\section*{Question: when does the interferometer phase stop being proportional to the density?}

I send a 94 GHz beam once through a dense hydrogen inductive source and compare it with a reference arm. The beam crosses 20 cm of plasma. When the discharge comes on, the phase shifts by 9.0 rad, counted continuously from the moment before ignition. I turn this into an electron density with the linear formula, in which phase is a constant times density times length.

That formula comes from expanding a square root. What is the next term, which way does it push my density, and above what density is the error larger than 1 percent? Please start from the equations for the electrons and the wave, because I would like to see which assumptions enter. I also wonder whether reflections at the plasma edges, or the motion of light hydrogen ions, could be mistaken for this nonlinearity.

\section*{Answer}

Let $n$ be the electron density, $n_c$ the critical density for the beam's angular frequency $\omega$, and $L$ the path length. The phase shift is
\begin{equation}
\varphi=\frac{\omega L}{c}\left(1-\sqrt{1-\frac{n}{n_c}}\right)
=\frac{\omega L}{2c}\,\frac{n}{n_c}\left(1+\frac{n}{4n_c}+\dots\right).
\label{result}
\end{equation}
The linear formula therefore gives too high a density, by the fraction $n/(4n_c)$ to first order. The error can be removed in closed form, because the square root can be inverted. The derivation follows, then the edges and the ions, and then your numbers.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The plasma is a slab $0<z<L$ with uniform electron density $n$, and there is vacuum on both sides. The beam is a plane wave at normal incidence.
\item There is no static magnetic field, and the electrons make no collisions.
\item Thermal motion is left out: without the wave, the electrons are at rest.
\item The wave is weak, so that terms of second order in its amplitude are dropped.
\item The ions are immobile and neutralise the electrons. Section 6 lifts this premise.
\item The density satisfies $0<n<n_c$, so that the wave propagates.
\end{itemize}

Units are SI. The electron has charge $-e$ with $e>0$, and mass $m_e$. Fields are real parts of complex amplitudes times $e^{-i\omega t}$, so a wave travelling towards $+z$ has the form $e^{i(kz-\omega t)}$ with $k>0$. The vacuum wavenumber is $k_0=\omega/c$.

\subsection*{2. The refractive index}

Let the electric field point along $x$ and depend on $z$ and $t$. The electrons then move along $x$. The convective term $(\mathbf v\cdot\nabla)\mathbf v$ vanishes, because $\mathbf v$ has no component along $z$, the one direction in which anything varies. The magnetic force of the wave is a product of two wave amplitudes and is dropped. What remains of Newton's law is
\begin{equation}
-i\omega m_e v=-eE
\quad\Longrightarrow\quad
v=-\frac{ie}{m_e\omega}\,E .
\label{velocity}
\end{equation}
Since $\mathbf v$ is transverse, $\nabla\cdot(n\mathbf v)=0$ inside the slab, and the density stays at $n$. The current density is
\begin{equation}
J=-env=\frac{ine^2}{m_e\omega}\,E .
\label{current}
\end{equation}

Faraday's law reads $\nabla\times\mathbf E=i\omega\mathbf B$, and the Amp\`ere--Maxwell law reads $\nabla\times\mathbf B=\mu_0\mathbf J-(i\omega/c^2)\mathbf E$. Take the curl of the first and insert the second. For a transverse field that depends on $z$, the double curl is $-d^2E/dz^2$, so
\begin{equation}
-\frac{d^2E}{dz^2}=i\omega\mu_0J+\frac{\omega^2}{c^2}E
=\left(\frac{\omega^2}{c^2}-\frac{\mu_0ne^2}{m_e}\right)E .
\label{wave}
\end{equation}
With $\mu_0=1/(\varepsilon_0c^2)$ the bracket becomes $k_0^2\,(1-n/n_c)$, where
\begin{equation}
n_c=\frac{\varepsilon_0m_e\omega^2}{e^2}.
\label{nc}
\end{equation}
The solutions are $e^{\pm ikz}$ with $k=Nk_0$ and refractive index
\begin{equation}
N=\sqrt{1-x},\qquad x=\frac{n}{n_c}.
\label{index}
\end{equation}
For $0<x<1$ the index is real and lies between 0 and 1.

\subsection*{3. The phase shift}

Over the length $L$, the forward wave gathers the phase $k_0L$ in vacuum and $Nk_0L$ in plasma. The reference arm is the same with the discharge on and off, so its phase cancels in the difference. Count the shift as positive when the plasma reduces the gathered phase:
\begin{equation}
\varphi=k_0L-Nk_0L=k_0L\left(1-\sqrt{1-x}\right).
\label{phase}
\end{equation}
This is the phase followed continuously from zero density, with whole turns of $2\pi$ included. It rises steadily with $x$, from 0 at $x=0$ towards $k_0L$ as $x\to1$.

To separate the linear part, use $x=1-N^2=(1-N)(1+N)$. Then
\begin{equation}
\varphi-\frac{k_0L\,x}{2}
=k_0L(1-N)\left(1-\frac{1+N}{2}\right)
=\frac{k_0L}{2}(1-N)^2 .
\label{excess}
\end{equation}
The right side is positive for every density between 0 and $n_c$. The phase thus runs ahead of the linear law, and this fixes the sign of the error before any expansion.

\subsection*{4. The error of the linear formula}

The linear formula assigns to a phase $\varphi$ the density
\begin{equation}
n_{\rm lin}=\frac{2n_c\varphi}{k_0L}.
\label{nlin}
\end{equation}
Insert \eqref{phase} and divide by $n=xn_c=(1-N)(1+N)n_c$:
\begin{equation}
\frac{n_{\rm lin}}{n}=\frac{2(1-N)}{(1-N)(1+N)}=\frac{2}{1+N}.
\label{ratio}
\end{equation}
The fractional overestimate, measured against the true density, is therefore
\begin{equation}
\delta=\frac{n_{\rm lin}}{n}-1=\frac{1-N}{1+N}=\frac{x}{(1+N)^2}.
\label{delta}
\end{equation}
As $x\to0$ the index tends to 1 and the denominator to 4, which gives $\delta\to x/4$. To see what this leading term omits, subtract it:
\begin{equation}
\delta-\frac x4
=\frac{x\,(1-N)(3+N)}{4(1+N)^2}
=\frac{x^2(3+N)}{4(1+N)^3}.
\label{remainder}
\end{equation}
The first step uses $4-(1+N)^2=(1-N)(3+N)$, and the second uses $1-N=x/(1+N)$. The quotient $(3+N)/(1+N)^3$ falls as $N$ grows, since its logarithmic derivative $1/(3+N)-3/(1+N)$ is negative. Its values at $N=1$ and $N=0$ are $1/2$ and 3, so
\begin{equation}
\frac{x^2}{8}<\delta-\frac x4<\frac{3x^2}{4}\qquad(0<x<1).
\label{bounds}
\end{equation}
Hence $x/4$ is the first-order error and also a lower bound on the full error. For small $x$ the remainder tends to $x^2/8$, and
\begin{equation}
\varphi=\frac{k_0L\,x}{2}\,(1+\delta)
=\frac{k_0L\,x}{2}\left(1+\frac x4+\frac{x^2}{8}+\dots\right),
\label{series}
\end{equation}
which is the expansion stated in \eqref{result}.

\textbf{The density at a chosen tolerance.} Solving \eqref{delta} for the index gives $N=(1-\delta)/(1+\delta)$. With $x=1-N^2$ the density at which the linear formula errs by the fraction $\delta$ is
\begin{equation}
n_\delta=\frac{4\delta}{(1+\delta)^2}\,n_c .
\label{threshold}
\end{equation}
Since $\delta$ grows as $N$ falls, the error is larger than the tolerance at every density between $n_\delta$ and $n_c$.

\textbf{Removing the error.} Write $y=n_{\rm lin}/n_c=2\varphi/(k_0L)$. Equation \eqref{phase} then says $\sqrt{1-x}=1-y/2$. Squaring gives $x=y-y^2/4$, or
\begin{equation}
n=n_{\rm lin}\left(1-\frac{n_{\rm lin}}{4n_c}\right).
\label{inverse}
\end{equation}
No higher powers follow: under the premises of Section 1 this quadratic is the complete inversion for $0<\varphi<k_0L$. Measured against $n_{\rm lin}$ instead of $n$, the overestimate is thus $n_{\rm lin}/(4n_c)$ without further terms. The two ways of stating the fraction agree to first order and differ from the second order on.

\subsection*{5. Can reflections at the edges imitate the nonlinearity?}

Equation \eqref{phase} counts the wave that crosses the slab once. A slab with sharp edges also transmits waves that have bounced inside it. At each edge the tangential electric and magnetic fields are continuous, and in a travelling wave the magnetic amplitude is $N/c$ times the electric one. These two conditions give the amplitude transmission factors
\begin{equation}
t_{\rm in}=\frac{2}{1+N},\qquad t_{\rm out}=\frac{2N}{1+N},
\label{fresnel}
\end{equation}
and the internal reflection factor $-(1-N)/(1+N)$ at either edge. Both transmission factors are real and positive, so entering and leaving the plasma adds no phase to the single-pass wave.

Each further round trip multiplies the amplitude by $r^2e^{2iNk_0L}$, with $r=(1-N)/(1+N)$. Because $r<1$, the geometric series converges, and the full transmitted amplitude is
\begin{equation}
\tau=\frac{t_{\rm in}t_{\rm out}\,e^{iNk_0L}}{1-r^2e^{2iNk_0L}} .
\label{slab}
\end{equation}
The denominator lies on a circle of radius $r^2$ around the point 1 in the complex plane. Seen from the origin, no point of that circle is further from the real axis in angle than the point of tangency, whose angle has the sine $r^2$. The phase $\psi$ that the bounces add to $\tau$ thus obeys
\begin{equation}
|\psi|\le\arcsin r^2\le\frac{\pi}{2}\,r^2 .
\label{psi}
\end{equation}
The second inequality holds because the arcsine is convex between 0 and 1 and meets the straight line at both ends.

Now compare this with the nonlinear phase \eqref{excess}. The factors $(1-N)^2$ cancel:
\begin{equation}
\frac{|\psi|}{\frac12k_0L(1-N)^2}\le\frac{\pi}{k_0L\,(1+N)^2}<\frac{\pi}{k_0L}=\frac{\lambda}{2L},
\label{compare}
\end{equation}
where $\lambda=2\pi/k_0$ is the vacuum wavelength. Both effects are of second order in the density, but the nonlinear phase grows with the path length while the bound on the edge phase does not. A path of many wavelengths keeps them apart.

\subsection*{6. Can ion motion imitate it?}

Let the ions be protons of mass $m_p$ and density $n$, also cold and collisionless. Their equation of motion is \eqref{velocity} with $-e\to e$ and $m_e\to m_p$. The charge enters the current squared, so the ion current has the same sign as the electron current, and \eqref{current} becomes
\begin{equation}
J=\frac{ine^2}{\omega}\left(\frac1{m_e}+\frac1{m_p}\right)E .
\label{ions}
\end{equation}
Everything after \eqref{current} then holds with $x$ replaced by $x(1+m_e/m_p)$. The inversion \eqref{inverse}, with $n_c$ still taken from \eqref{nc}, returns $n(1+m_e/m_p)$ instead of $n$.

Ion motion therefore also raises the inferred density, but by a fraction that does not depend on density. It changes the slope of the phase at low density, whereas the nonlinearity bends the curve.

\subsection*{7. Your numbers}

Take the source as a uniform slab of length 20 cm, with a reading of $\varphi={}$9.0 rad at 94 GHz. The steps are as follows.

\begin{enumerate}
\item The vacuum wavenumber is 1970 rad/m, so $k_0L$ is 394.0. The reading lies below this value, as \eqref{inverse} requires. It exceeds $2\pi$, so the whole turn in your continuous count is needed.
\item The critical density \eqref{nc} is 1.096 × 10²⁰ m$^{-3}$.
\item The linear formula \eqref{nlin} gives $n_{\rm lin}={}$5.007 × 10¹⁸ m$^{-3}$.
\item The inversion \eqref{inverse} gives $n={}$4.950 × 10¹⁸ m$^{-3}$, which is $x={}$0.0452 of the critical density.
\item The linear formula is too high by 1.16 percent of the true density. The first-order estimate $n/(4n_c)$ is 1.13 percent, and the next term $x^2/8$ adds 0.025 percent.
\end{enumerate}

In terms of phase, the part proportional to density is 8.897 rad, and the nonlinear part \eqref{excess} is 0.103 rad. By \eqref{psi}, bounces between sharp edges shift the phase by at most 1.3 × 10⁻⁴ rad, less than a hundredth of the nonlinear part.

If the ions are mobile protons, the inferred density is too high by a further 0.054 percent, less than a tenth of the error of the linear formula. Dividing by $1+m_e/m_p$ changes the density to 4.947 × 10¹⁸ m$^{-3}$.

For your tolerance of 1 percent, \eqref{threshold} puts the limit at 4.30 × 10¹⁸ m$^{-3}$. Your density lies above it, so at this reading the quadratic correction \eqref{inverse} is needed to meet the tolerance.

The full error \eqref{delta} of the linear formula is compared with its first-order estimate $n/(4n_c)$ in the figure, as a function of density at a fixed beam frequency of 94 GHz. The two curves nearly coincide where they cross your tolerance of 1 percent, slightly below your density. Towards the critical density they separate, and the first-order estimate falls well short of the full error.

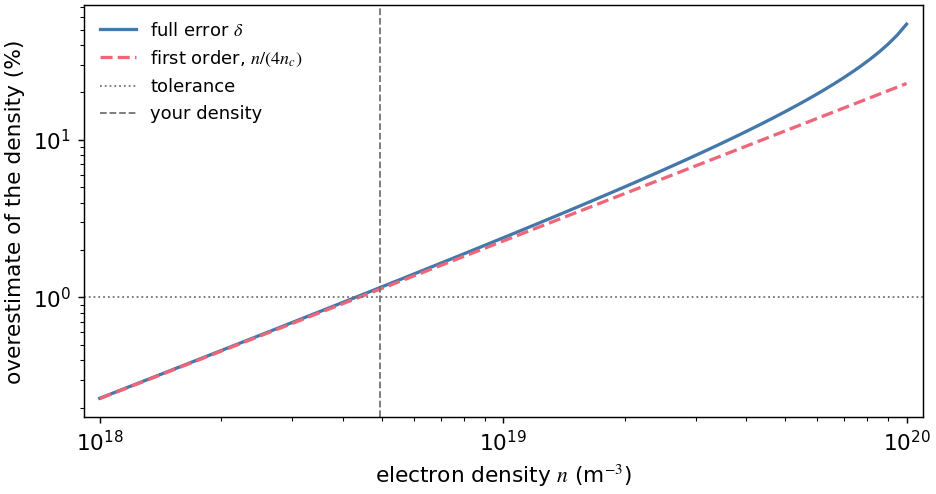

